## Margin comments on the space-charge ceiling for mobile ions in an oxide

**The line under comment.** Positive monovalent ions in equilibrium in an oxide of thickness $d$, between faces held at one common potential, have the density

$$n(x)=n_0\sec^2(Kx),\qquad K^2=\frac{q^2n_0}{2\varepsilon kT},\qquad n_0<n_*\equiv\frac{2\pi^2\varepsilon kT}{q^2d^2},$$

with $x$ measured from the midplane. The bound holds for every finite ion content.

**Premises and symbols.** The oxide fills $-d/2\le x\le d/2$, and all quantities depend on $x$ alone. Its permittivity $\varepsilon$ is uniform. The ions carry the charge $+q$, with $q$ the elementary charge, and are the sole charge between the faces. Their number per unit area, $N$, is positive and finite. They are treated as ideal point ions in the mean electrostatic potential $\phi(x)$, with the same standard chemical potential $\mu^\circ$ throughout the film. The temperature $T$ is uniform, and $k$ is Boltzmann's constant. The plates supply the compensating negative charge.

### 1. "In equilibrium": a balance of two currents

Equilibrium means that the electrochemical potential $\mu^\circ+kT\ln n+q\phi$ does not depend on $x$. With the reduced potential $u=q\phi/kT$, differentiation gives

$$\frac{n'}{n}+u'=0 .$$

Multiplied by $-Dn$, where $D$ is the diffusion coefficient, this says that the flux $-D(n'+nu')$ is zero. The first term is diffusion. The second is drift, with the mobility $qD/kT$ from the Einstein relation. The field need not vanish; its drift cancels the diffusion at each point. Integration gives

$$n(x)=n_0e^{-u(x)},$$

where $n_0$ is the density at the point chosen for $u=0$.

Poisson's equation is $\varepsilon\phi''=-qn$. Multiplied by $q/(2\varepsilon kT)$ it becomes

$$\frac{u''}{2}=-\frac{q^2n_0}{2\varepsilon kT}\,e^{-u}=-K^2e^{-u}.$$

This fixes the numerical factor in the definition of $K^2$.

### 2. "About the midplane": symmetry has to be proved

Equal potentials at the faces do not by themselves state that the profile is symmetric. The proof has three steps.

*One turning point.* Since $u$ has equal values at the two faces, Rolle's theorem gives an interior point $x_m$ with $u'(x_m)=0$. Since $n>0$, $u''<0$, so $u'$ decreases strictly and has no second zero. Thus $u$ rises up to $x_m$ and falls beyond it.

*Mirror symmetry about that point.* The functions $u(x_m+y)$ and $u(x_m-y)$ of $y$ obey the same second-order equation. At $y=0$ they have the same value and the same zero slope. The right-hand side $-K^2e^{-u}$ is smooth in $u$, so the uniqueness theorem for initial-value problems makes the two functions equal wherever both are defined.

*Location of that point.* Suppose $x_m$ were nearer to the right face, at a distance $a$. By the mirror symmetry, $u(x_m-a)$ would equal the value at the right face. The left face would lie farther out, where $u$ is strictly lower. This contradicts the equal face potentials. The same argument excludes a point nearer to the left face, so $x_m=0$.

Now set $u(0)=0$. Then $n_0$ is the midplane density, and because $u$ is greatest there, $n_0$ is the smallest density in the film. The ceiling is therefore a ceiling on the minimum of the profile.

### 3. "Hence $\sec^2$": a substitution that makes the equation linear

Multiply $u''/2=-K^2e^{-u}$ by $u'$ and integrate from the midplane, where $u=u'=0$:

$$\frac{u'^2}{4}=K^2\left(e^{-u}-1\right).$$

Separating variables here needs care, because the constant $u=0$ also satisfies this first-order equation although it fails the original one. The difficulty disappears with $w=e^{u/2}$. Two differentiations give

$$w''=w\left(\frac{u''}{2}+\frac{u'^2}{4}\right)
=w\left[-K^2e^{-u}+K^2\left(e^{-u}-1\right)\right]=-K^2w .$$

The initial conditions are $w(0)=1$ and $w'(0)=0$. This linear problem has the unique solution $w=\cos(Kx)$. Therefore

$$u=2\ln\cos(Kx),\qquad n=n_0e^{-u}=\frac{n_0}{w^2}=n_0\sec^2(Kx).$$

### 4. "Hence $n_0<n_*$": why the inequality is strict

Integrating Poisson's equation from the midplane, where the field is zero, to the right face encloses half of the ions. The field there is $qN/(2\varepsilon)$, which is finite. Since the magnitude of the field increases from the midplane to the face, it is bounded throughout the film, and $u$ is finite up to and including both faces.

A finite $u$ means $w=e^{u/2}>0$. So $\cos(Kx)$ must stay positive on the whole closed interval $|x|\le d/2$. If $Kd/2$ were equal to or larger than $\pi/2$, the cosine would reach zero at a point $x\le d/2$ where $Kx=\pi/2$. Hence

$$\frac{Kd}{2}<\frac{\pi}{2},\qquad K^2<\frac{\pi^2}{d^2},\qquad
n_0=\frac{2\varepsilon kT}{q^2}K^2<\frac{2\pi^2\varepsilon kT}{q^2d^2}=n_* .$$

The same condition can be read as a length. With the screening length $\lambda_0=\sqrt{\varepsilon kT/(q^2n_0)}$ at the midplane density, $K=1/(\sqrt2\,\lambda_0)$, so that $d<\sqrt2\,\pi\lambda_0$. A higher midplane density would shorten $\lambda_0$ until the profile diverged inside the film.

### 5. "However large the content": the missing link between $N$ and $n_0$

The bound does not yet say which $n_0$ belongs to a given $N$, or whether a lower ceiling would also hold. Write $s=Kd/2$ and integrate the density:

$$N=\int_{-d/2}^{d/2}n_0\sec^2(Kx)\,dx=\frac{2n_0}{K}\tan s
=\frac{8\varepsilon kT}{q^2d}\,s\tan s .$$

In terms of the dimensionless content $\nu$ this is

$$s\tan s=\nu,\qquad \nu=\frac{q^2Nd}{8\varepsilon kT},\qquad \frac{n_0}{n_*}=\left(\frac{2s}{\pi}\right)^2 .$$

On $0<s<\pi/2$ the derivative of $s\tan s$ is $\tan s+s\sec^2s>0$, and the function runs from 0 to infinity. Each positive content thus has one and only one $s$, and $n_0$ rises with $N$.

*Small content.* As $\nu\to0$, $s\tan s$ approaches $s^2$, so $s^2/\nu\to1$. Then $n_0=8\varepsilon kTs^2/(q^2d^2)$ approaches $N/d$, the uniform density.

*Large content.* Put $s=\pi/2-\delta$ with $\delta\to0$. Then $\nu=(\pi/2-\delta)\cot\delta$ and $n_0/n_*=(1-2\delta/\pi)^2$, so that

$$\nu\left(1-\frac{n_0}{n_*}\right)=\left(1-\frac{2\delta}{\pi}\right)\left(2-\frac{2\delta}{\pi}\right)\delta\cot\delta .$$

Since $\delta\cot\delta\to1$, the right-hand side tends to the constant $C=$ 2, and to leading order

$$1-\frac{n_0}{n_*}\simeq\frac{C}{\nu}\qquad(\nu\to\infty).$$

The midplane density comes as close to $n_*$ as desired but does not reach it. Under the stated premises no smaller number can serve as the ceiling for all contents.

### 6. Where the additional ions go

At a face, $\sec^2s=1+\tan^2s$. The content formula gives $\tan s=NK/(2n_0)$, and hence

$$n_{\text{face}}=n_0+\frac{(NK)^2}{4n_0}=n_0+\frac{q^2N^2}{8\varepsilon kT}.$$

The face density grows without limit as $N$ grows, while the midplane density stays below $n_*$.

The limit also covers more than a single plane. The number of ions per unit area in the middle half of the film, $|x|<d/4$, is

$$M=\frac{2n_0}{K}\tan\frac{Kd}{4}=\frac{8\varepsilon kT}{q^2d}\,s\tan\frac{s}{2}
<\frac{4\pi\varepsilon kT}{q^2d}\equiv M_* .$$

The inequality follows because $s\tan(s/2)$ increases with $s$ and equals $\pi/2$ at $s=\pi/2$. Once $N$ exceeds $M_*$, part of the content must lie in the two outer quarters, and as $N\to\infty$ the fraction $M/N$ tends to zero.

### 7. Illustration: a sodium-contaminated oxide at 300 °C

Consider a model oxide with $d=$ 100 nm and an assumed relative permittivity of 3.9, containing $N=$ 10¹³ cm$^{-2}$ mobile Na$^+$ ions. Both faces are at the same electrostatic potential. The temperature is $T=$ 573.15 K, which gives $kT/q=$ 49.4 mV.

The ceiling on the midplane density is

$$n_*=\frac{2\pi^2\varepsilon kT}{q^2d^2},$$

with the value 2.10 × 10¹⁶ cm$^{-3}$. The table compares the chosen content with one tenth of it. In each column $s$ is the root of $s\tan s=\nu$.

| Quantity | One tenth of the content | Chosen content |
|---|---:|---:|
| $N$ (cm$^{-2}$) | 1.00 × 10¹² | 10¹³ |
| $\nu$ | 11.7 | 117 |
| $s$ | 1.448 | 1.558 |
| $n_0$ (cm$^{-3}$) | 1.79 × 10¹⁶ | 2.07 × 10¹⁶ |
| $n_0/n_*$ | 0.850 | 0.983 |
| $n_{\text{face}}$ (cm$^{-3}$) | 1.19 × 10¹⁸ | 1.17 × 10²⁰ |

The tenfold increase in content multiplies the midplane density by 1.16 and the face density by 98.5. At the chosen content the mean density $N/d$ is 1.00 × 10¹⁸ cm$^{-3}$, which is 48.4 times the midplane density. The middle half of the film holds 1.31 × 10¹¹ ions per cm$^2$, or 1.31 % of the total. The midplane potential lies 0.427 V above that of the faces.

The midplane density levels off just below the ceiling $n_*$ as ions are added, while the mean and face densities continue to rise; at small contents the three densities draw together. They are plotted against the content $N$ on logarithmic axes, with the thickness fixed at 100 nm, the relative permittivity at 3.9 and the temperature at 300 °C.

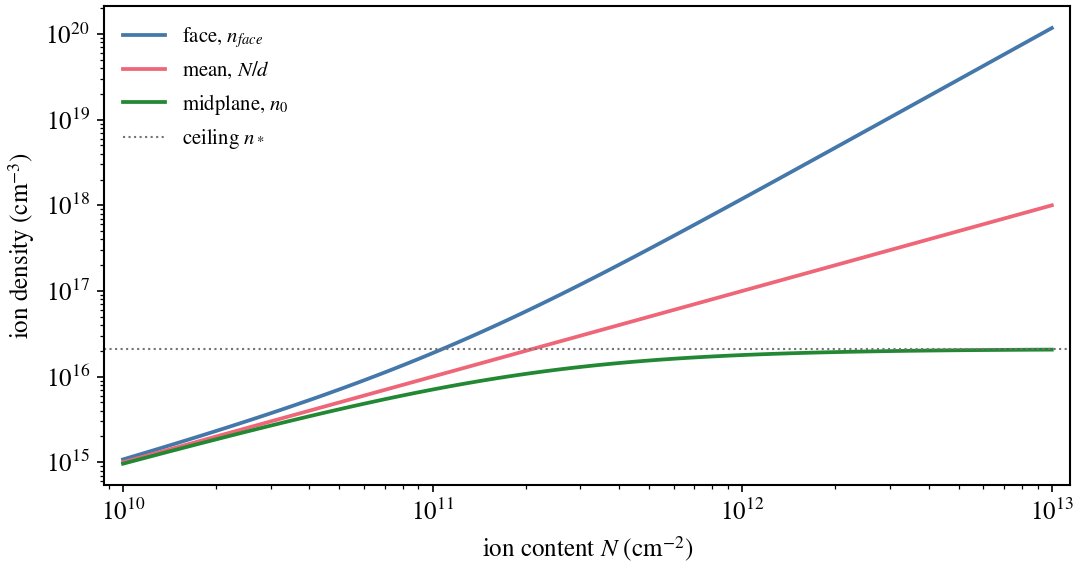

For this model film, the midplane density therefore remains below 2.10 × 10¹⁶ cm$^{-3}$ at 300 °C, whatever finite number of mobile ions is added.